\section*{Does tensile stress make Al(111) pack extra atoms into its top layer?}

\textbf{Question.} I picture a close-packed row on Al(111) as a chain of balls and springs on a washboard. If the row is under tension, its atoms would like to sit closer together, so I expected it to pull in extra atoms from the bulk. A colleague says that tension is not enough, because the surface energy and the washboard also count. What is the correct criterion, how does it scale with the spring constant, the corrugation and the spacing, and what does it give for numbers like those of aluminium?

\bigskip
\textbf{Answer.} Your colleague is right: the \emph{difference} between surface stress and surface energy has to pay for a soliton.

\subsection*{Model and criterion}

Take one row with site spacing $b$ on a rigid substrate, with atoms at rest. The bulk supplies atoms at chemical potential $\mu$. All excess energy is assigned to the top row. A bond of length $s$ contributes
\begin{equation}
e(s)=e(b)+\tau(s-b)+\tfrac12 k(s-b)^2 ,
\end{equation}
where $e(b)$ includes the binding at the bottom of a substrate well. The corrugation adds $V=W\sin^2(\pi x/b)$ per atom, so $W$ is the full height from well bottom to top. Define the surface energy per length $\gamma=[e(b)-\mu]/b$ and the stress $\tau=e'(b)$, positive when tensile.

Insert one atom and write $x_n=nb-u_n$, with $u_n$ rising from 0 to $b$ along the row. There is one more atom and one more bond, which costs $e(b)-\mu=\gamma b$. The linear terms telescope to $-\tau b$. Hence
\begin{equation}
\Delta\Omega=E_{\rm s}-G,\qquad G=(\tau-\gamma)\,b ,
\label{crit}
\end{equation}
where $E_{\rm s}$ is the minimum of $\sum_n[\frac12k(u_{n+1}-u_n)^2+V(u_n)]$. If $u$ varies slowly with $n$, the sum becomes an integral, and
\begin{equation}
\tfrac12ku'^2+V\ \ge\ u'\sqrt{2kV}
\quad\Rightarrow\quad
E_{\rm s}=\int_0^b\!\sqrt{2kV}\,du=\frac{2}{\pi}\,b\sqrt{2kW}.
\label{sol}
\end{equation}
Equality holds for $u=(2b/\pi)\arctan e^{n/\ell}$, whose width in atoms is
\begin{equation}
\ell=\frac{b}{\pi}\sqrt{\frac{k}{2W}} .
\end{equation}
Densification lowers the energy when $G>E_{\rm s}$. A row with $0<\tau\le\gamma$ is under tension and still rejects the atom for every $W>0$.

\subsection*{Dimensional analysis}

The energy scale $kb^2$ leaves two groups,
\begin{equation}
\omega=\frac{W}{kb^2},\qquad g=\frac{\tau-\gamma}{kb},
\qquad \frac{\Delta\Omega}{kb^2}=S(\omega)-g .
\end{equation}
One function $S(\omega)=E_{\rm s}/kb^2$ therefore covers all values of $k$, $W$ and $b$. It cannot decrease with $\omega$, since its slope is the sum of $\sin^2(\pi u_n/b)$ over the atoms.

\subsection*{Weak corrugation or stiff springs: $\omega\ll1$}

Here $\ell\gg1$. For this smooth profile, replacing the sum by an integral produces no error in powers of $1/\ell$. The finite difference does: centred on the bond, it is $u'+u'''/24+\dots$, so after integration by parts the energy changes by
\begin{equation}
\delta E=-\frac{k}{24}\int u''^2\,dn=-\frac{kb^2}{36\pi^2\ell^3}.
\end{equation}
The unperturbed profile suffices at this order because it is stationary. With $E_{\rm s}=2kb^2/(\pi^2\ell)$,
\begin{equation}
S=\frac{2}{\pi}\sqrt{2\omega}\left(1-\frac{\pi^2\omega}{36}+\dots\right).
\label{weak}
\end{equation}
The cost grows as $\sqrt W$ and as $\sqrt k$. Both $G$ and $E_{\rm s}$ are linear in $b$, so to leading order the spacing drops out and the criterion is a force balance, $\tau-\gamma>(2/\pi)\sqrt{2kW}$.

\subsection*{Strong corrugation or soft springs: $\omega\gg1$}

Every atom now sits near a well bottom, and two atoms share one well. Their bond is compressed by $b$, which costs $kb^2/2$. The bond pushes each of them with force $kb$ against the well curvature $2\pi^2W/b^2$. The relaxation of the two atoms gives
\begin{equation}
S=\frac12-\frac{1}{2\pi^2\omega}+\dots
\label{strong}
\end{equation}
The cost no longer depends on $W$ to leading order, it is linear in $k$, and the criterion becomes $\tau-\gamma>kb/2$. Placing all atoms at well bottoms is a permitted trial state for any $W$, so $S\le\frac12$ throughout. This plateau belongs to harmonic springs, which let two atoms coincide.

The leading terms of \eqref{weak} and \eqref{strong} meet at
\begin{equation}
\omega_\times=\frac{\pi^2}{32}\approx 0.308,\qquad
W_\times=\frac{\pi^2kb^2}{32},\quad
k_\times=\frac{32W}{\pi^2b^2},\quad
b_\times=\frac4\pi\sqrt{\frac{2W}{k}} .
\end{equation}

\subsection*{Just above threshold and far above it}

Once $G>E_{\rm s}$, more atoms enter until the solitons repel one another enough. Let one soliton occur per $D$ atoms, hence per $D-1$ sites, and take $\ell\gg1$. The profile obeys $\frac12ku'^2=V+C$ with a constant $C>0$. Its energy per soliton is $E(D)=J-CD$, where
\begin{equation}
J=\int_0^b\!\sqrt{2k(V+C)}\,du=E_{\rm s}\frac{\mathrm E(m)}{\sqrt m},\qquad
D=\frac{dJ}{dC}=2\ell\sqrt m\,\mathrm K(m),
\end{equation}
with $m=W/(W+C)$ as the parameter of the complete elliptic integrals, $\mathrm K(m)=\int_0^{\pi/2}(1-m\sin^2\theta)^{-1/2}d\theta$. Thus $dE/dD=-C$. Minimizing $[E(D)-G]/(D-1)$, the energy per site, gives
\begin{equation}
G=J-C .
\label{array}
\end{equation}

\emph{Dilute limit, $C\ll W$.} Here $D\simeq\ell\ln(16W/C)$. Integrating $dE/dD=-C$ and using $W=E_{\rm s}/4\ell$ gives $E(D)\simeq E_{\rm s}(1+4e^{-D/\ell})$, so
\begin{equation}
\frac{G}{E_{\rm s}}-1\simeq4e^{-D/\ell}\left(1+\frac{D-1}{\ell}\right).
\end{equation}
The spacing diverges logarithmically at threshold. Since $E(D)>E_{\rm s}$, no array becomes favourable before a single soliton does.

\emph{Dense limit, $\omega\ll g^2\ll1$.} The row is almost uniform, with $c=1/(D-1)$ extra atoms per site. Each atom feels the mean corrugation $W/2$. The first-order modulation of $u_n/b$ has amplitude $\omega/(4\pi c^2)$ and lowers the energy. Per site and in units of $kb^2$, relative to the commensurate row, the energy is
\begin{equation}
-gc+\frac{c^2}{2(1+c)}+\frac{\omega(1+c)}2-\frac{\omega^2}{16c^2},
\end{equation}
where the last term is kept to leading order in $c$. Its minimum lies at
\begin{equation}
c\simeq g+\frac{3g^2}{2}-\frac{\omega}{2}-\frac{\omega^2}{8g^3}.
\label{dense}
\end{equation}
The two limits are divided by $C=W$. To leading order in $1/\ell$ this is $G/E_{\rm s}=\sqrt2\,\mathrm E(\frac12)\approx 1.91$, where $D\approx 2.62\,\ell$.

\subsection*{Numbers for an Al(111)-like row}

The stiffness comes from bulk aluminium: $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa (room temperature, compiled values listed by Blaschke). I assume that the row is as stiff as the bulk under uniaxial strain along $[1\bar10]$. The modulus is then $C_L=(C_{11}+C_{12}+2C_{44})/2=112$ GPa. An fcc atom occupies the volume $b^3/\sqrt2$, so
\begin{equation}
k=\frac{C_Lb}{\sqrt2}.
\end{equation}

The remaining inputs are assumed model parameters: $b=0.29$ nm, $W=50$ meV, surface energy $\gamma_A=1.0$ J/m$^2$ and surface stress $\tau_A=2.0$ J/m$^2$. Multiplying the last two by the area per atom, $A=\sqrt3\,b^2/2$, gives $\gamma b$ and $\tau b$. The results below therefore describe this model row.

One finds $k=23.0$ N/m, $kb^2=12.0$ eV and $\omega=0.00415$, well on the weak-corrugation side. The energies are
\begin{equation}
\tau b=0.909\ \mathrm{eV},\qquad
\gamma b=0.455\ \mathrm{eV},\qquad
E_{\rm s}=0.699\ \mathrm{eV}.
\end{equation}
The stress term alone exceeds the soliton energy, which would suggest densification. The complete balance is $\Delta\Omega=0.244$ eV, which is positive, so the row stays commensurate.

The balance $\Delta\Omega=E_{\rm s}-G$ is drawn here against the corrugation $W$, with $E_{\rm s}$ from \eqref{sol} and with $b=0.29$ nm, $k=23.0$ N/m, $\gamma_A=1.0$ J/m$^2$ and $\tau_A=2.0$ J/m$^2$ held fixed. The soliton cost rises as $\sqrt W$ and passes the full gain $G$ at 21.2 meV, but the stress term $\tau b$ only at 84.6 meV. Between these two values, tension alone would wrongly predict densification.

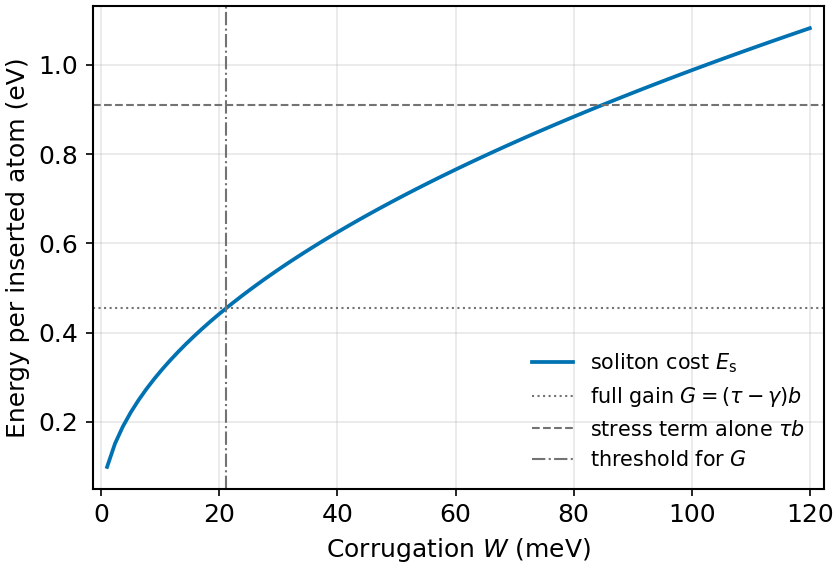

Two further assumed corrugations show the scaling. The fourth column is the magnitude of the discreteness correction in \eqref{weak}, which the other columns omit.

\begin{center}
\begin{tabular}{ccccc}
$W$ (meV) & $\ell$ (atoms) & $E_{\rm s}$ (eV) & correction (\%) & $\Delta\Omega$ (eV)\\
\hline
10 & 7.81 & 0.312 & 0.023 & $-0.142$\\
50 & 3.49 & 0.699 & 0.11 & $0.244$\\
250 & 1.56 & 1.56 & 0.57 & $1.11$
\end{tabular}
\end{center}

The boundaries for this row follow from the formulas above:
\begin{itemize}
\item At fixed stress, densification needs $W<\pi^2G^2/(8kb^2)=21.2$ meV.
\item At $W=50$ meV, it needs $\tau_A>\gamma_A+E_{\rm s}/A=2.54$ J/m$^2$. The soliton term dominates this threshold for $\gamma_A$ well below $E_{\rm s}/A=1.54$ J/m$^2$, and the surface energy dominates well above it.
\item With the other parameters fixed, the change from square-root to saturated cost lies at $W_\times=3.72$ eV, $k_\times=0.309$ N/m or $b_\times=0.0336$ nm.
\end{itemize}

For $W=10$ meV the row does densify. Here $G/E_{\rm s}=1.45$, on the dilute side of the crossover, and \eqref{array} gives one extra atom per 26.5 sites. The dense expansion \eqref{dense} gives one per 26.4 sites.

So the test for your row is $(\tau-\gamma)b>E_{\rm s}$: tension has to outweigh the surface energy first, and the remainder has to pay for the soliton.